**Sum rule for trigger-weighted dark generation in a single-photon avalanche diode**

The primary dark count rate of an avalanche diode weights each thermally generated pair by the probability that it starts an avalanche. In a uniform field with uniform generation, and for a known electron ionisation coefficient, generation rate and area, this weighted integral follows from the trigger probability of an electron that enters at the edge of the multiplication region.

**Premises and conventions**

The multiplication region occupies 0 ≤ x ≤ W and has area A. All quantities depend on x alone. Electrons drift towards +x and holes towards −x, so x = 0 is the entry edge for electrons and x = W the entry edge for holes. The following premises are used.

1. An electron creates a pair with probability α(x) dx in a path element dx, and a hole does so with probability β(x) dx. Both coefficients are non-negative, continuous and independent of the carrier's history.

2. The field stays fixed while it is being decided whether a chain of ionisations survives. Carriers act independently, do not recombine, and are lost when they leave the region.

3. A carrier triggers if its chain of descendants, itself included, never dies out. Pe(x) and Ph(x) are the trigger probabilities of an electron and of a hole that start at x.

4. Thermal generation releases an electron and a hole together at one point, at a rate G per volume and time. A pair counts once if at least one of its two carriers triggers.

5. The primary dark count rate R is the expected number of triggering thermal pairs per unit time during which the diode is armed. Pairs generated outside the region, afterpulses and dead time are not part of R.

By independence, a pair born at x fails if both of its carriers fail:

1 − Pp(x) = [1 − Pe(x)] [1 − Ph(x)].  (1)

An electron at x = W leaves at once, and so does a hole at x = 0. The boundary values are therefore

Pe(W) = 0,  Ph(0) = 0.  (2)

**Equation for the electron**

Follow an electron from x to x + dx. With probability 1 − α dx it creates no pair and continues from x + dx. With probability α dx it creates a pair, after which three carriers are present: the original electron and the two new ones. All of them must fail if the chain is to die out. To first order in dx,

1 − Pe(x) = (1 − α dx) [1 − Pe(x + dx)] + α dx [1 − Pe(x + dx)] [1 − Pp(x)].

The common factor can be taken out:

1 − Pe(x) = [1 − Pe(x + dx)] [1 − α(x) Pp(x) dx].  (3)

The values of Pe at x and x + dx differ by at most the probability of an ionisation between them, which is of order dx. Hence Pe is continuous. The same argument holds for Ph, and by (1) for Pp. The terms left out of (3) are then of higher order than dx.

The logarithm of 1 − Pe is finite. An electron crosses from x to W without ionising with probability exp(−∫ₓᵂ α dx′), which is positive, and in that case it does not trigger. Thus 1 − Pe(x) > 0. Taking the logarithm of (3), dividing by dx and letting dx → 0 gives

d ln[1 − Pe(x)]/dx = α(x) Pp(x).  (4)

The sign agrees with the geometry: an electron that starts further along has less path left, so its failure probability cannot decrease with x.

**The sum rule**

Integrate (4) from 0 to W:

∫₀ᵂ α Pp dx = ln[1 − Pe(W)] − ln[1 − Pe(0)].

The first logarithm vanishes by (2). Therefore

∫₀ᵂ α(x) Pp(x) dx = −ln[1 − Pe(0)].  (5)

This holds for any field profile that meets the premises. The hole coefficient β does not appear explicitly, but it acts through both Pp and Pe(0).

Equation (5) has a direct meaning. The entering electron creates pairs along its path as a Poisson process of density α(x). Each pair triggers independently with probability Pp(x), so the number of triggering pairs is a Poisson variable with mean N = ∫₀ᵂ α Pp dx. The electron fails if this number is zero, which has probability e^(−N). Setting e^(−N) = 1 − Pe(0) gives (5) again.

A hole moves towards −x, and the same step gives d ln[1 − Ph(x)]/dx = −β(x) Pp(x). With Ph(0) = 0, integration yields the companion rule

∫₀ᵂ β(x) Pp(x) dx = −ln[1 − Ph(W)].  (6)

**The primary dark count rate**

A slice of thickness dx generates A G(x) dx pairs per unit time, and a fraction Pp(x) of them triggers. Hence

R = A ∫₀ᵂ G(x) Pp(x) dx.  (7)

In a uniform field α is constant. If G is uniform as well and α > 0, both factors leave their integrals, and (5) gives

R = (A G/α) ln{1/[1 − Pe(0)]}.  (8)

The mean trigger probability of the generated pairs is R/(A G W) = ln{1/[1 − Pe(0)]}/(αW).

If α varies between positive bounds α₁ ≤ α(x) ≤ α₂ while G remains uniform, then α₁Pp ≤ αPp ≤ α₂Pp. Integrating over the region and using (5) gives

α₁ ∫₀ᵂ Pp dx ≤ ln{1/[1 − Pe(0)]} ≤ α₂ ∫₀ᵂ Pp dx.

Since R = A G ∫₀ᵂ Pp dx by (7), the rate is enclosed by

(A G/α₂) ln{1/[1 − Pe(0)]} ≤ R ≤ (A G/α₁) ln{1/[1 − Pe(0)]}.  (9)

**Closing the problem in a uniform field**

To evaluate (8) from the ionisation coefficients, take α and β constant with α > β > 0, and write k = β/α. Define

a(x) = −ln[1 − Pe(x)],  b(x) = −ln[1 − Ph(x)],  s(x) = a(x) + b(x).

Equation (1) becomes Pp = 1 − e^(−s). The electron and hole equations become a′ = −αPp and b′ = βPp. Their sum is

s′ = −(α − β)(1 − e^(−s)).  (10)

Let the diode be biased above breakdown, which here means Pe(0) > 0. Write a₀ = a(0) > 0. Since b(0) = 0, s(0) = a₀. Since a(W) = 0, s(W) = b(W), and the ratio of (6) to (5) gives b(W) = k a₀.

The derivative of ln(e^s − 1) with respect to s is 1/(1 − e^(−s)). Equation (10) therefore states that ln(e^s − 1) has the constant slope −(α − β) in x, and

e^(s(x)) − 1 = (e^(a₀) − 1) e^(−(α−β)x).  (11)

At x = W this becomes the condition for a₀:

(e^(a₀) − 1)/(e^(k a₀) − 1) = e^((1−k)αW).  (12)

The left side, as a function F(y) of y = a₀, increases for y > 0. Its logarithmic derivative is [g(y) − g(ky)]/y, with g(u) = u/(1 − e^(−u)). The derivative of g has the sign of 1 − (1 + u)e^(−u), which is positive because e^u > 1 + u for u > 0. As 0 < k < 1, g(y) > g(ky). Moreover, F(y) → 1/k as y → 0, and F grows without bound as y → ∞. Thus (12) has one positive root if αW > ln(1/k)/(1 − k), and none otherwise.

For k = 1/2 the root is elementary. The left side of (12) is then e^(a₀/2) + 1, so

a₀ = 2 ln(e^(αW/2) − 1),  for αW > 2 ln 2.  (13)

From (11), the pair probability is

Pp(x) = E(x)/[1 + E(x)],  E(x) = (e^(a₀) − 1) e^(−(α−β)x).  (14)

Direct integration confirms the sum rule. Since E′ = −(α − β)E,

∫₀ᵂ Pp dx = [s(0) − s(W)]/(α − β) = (1 − k)a₀/[α(1 − k)] = a₀/α.

Multiplication by α returns a₀ = −ln[1 − Pe(0)], as (5) requires.

**Illustration: a silicon diode after proton irradiation**

Consider a model silicon diode with A = 100 µm² and W = 1 µm. Its uniform field is represented by the assumed coefficients α = 2 × 10⁴ cm⁻¹ and β = 10⁴ cm⁻¹. Before irradiation the assumed generation rate is G₀ = 10¹² cm⁻³ s⁻¹. Proton irradiation raises it by a factor of 100, to G₁ = 1.00 × 10¹⁴ cm⁻³ s⁻¹. The model takes generation to remain uniform, and α, β and W to remain unchanged.

The coefficients give k = 1/2 and αW = 2, which exceeds 2 ln 2 = 1.39. Equation (13) applies:

a₀ = 2 ln(e^(αW/2) − 1) = 1.08.

The trigger probability of an electron entering at x = 0 is

Pe(0) = 1 − e^(−a₀) = 0.661,

and that of a hole entering at x = W is

Ph(W) = 1 − e^(−a₀/2) = 0.418.

By (14), Pp falls from the first value at x = 0 to the second at x = W. Its mean over the region is a₀/(αW) = 0.541.

Before irradiation, the region generates A G₀ W = 100 pairs per second. Equation (8) gives

R₀ = A G₀ a₀/α = 54.1 s⁻¹.

After irradiation,

R₁ = A G₁ a₀/α = 5410 s⁻¹.

The rate rises by the same factor as G, because the trigger probabilities depend on α, β and W, which the model holds fixed. Giving every pair the entry-edge probability Pe(0) would yield A G₁ W Pe(0) = 6610 s⁻¹ instead. That value is larger than R₁, since Pp(x) lies below Pe(0) throughout the interior and at x = W.

The trigger probability of a pair, Pp(x), is compared with those of a single electron, Pe(x), and a single hole, Ph(x), across the region for W = 1 µm, α = 2 × 10⁴ cm⁻¹ and β = 10⁴ cm⁻¹. Pe falls to zero at x = W and Ph rises from zero at x = 0, whereas Pp only falls from 0.661 to 0.418. The horizontal line marks the mean of Pp, 0.541, which sets the dark count rate and lies below the entry-edge value Pe(0).

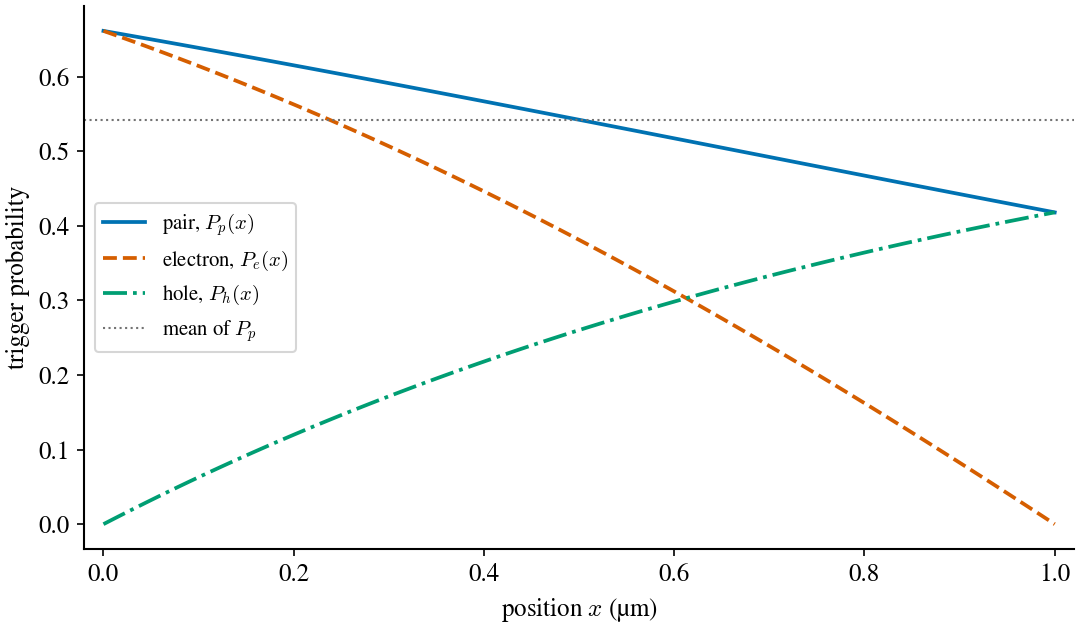

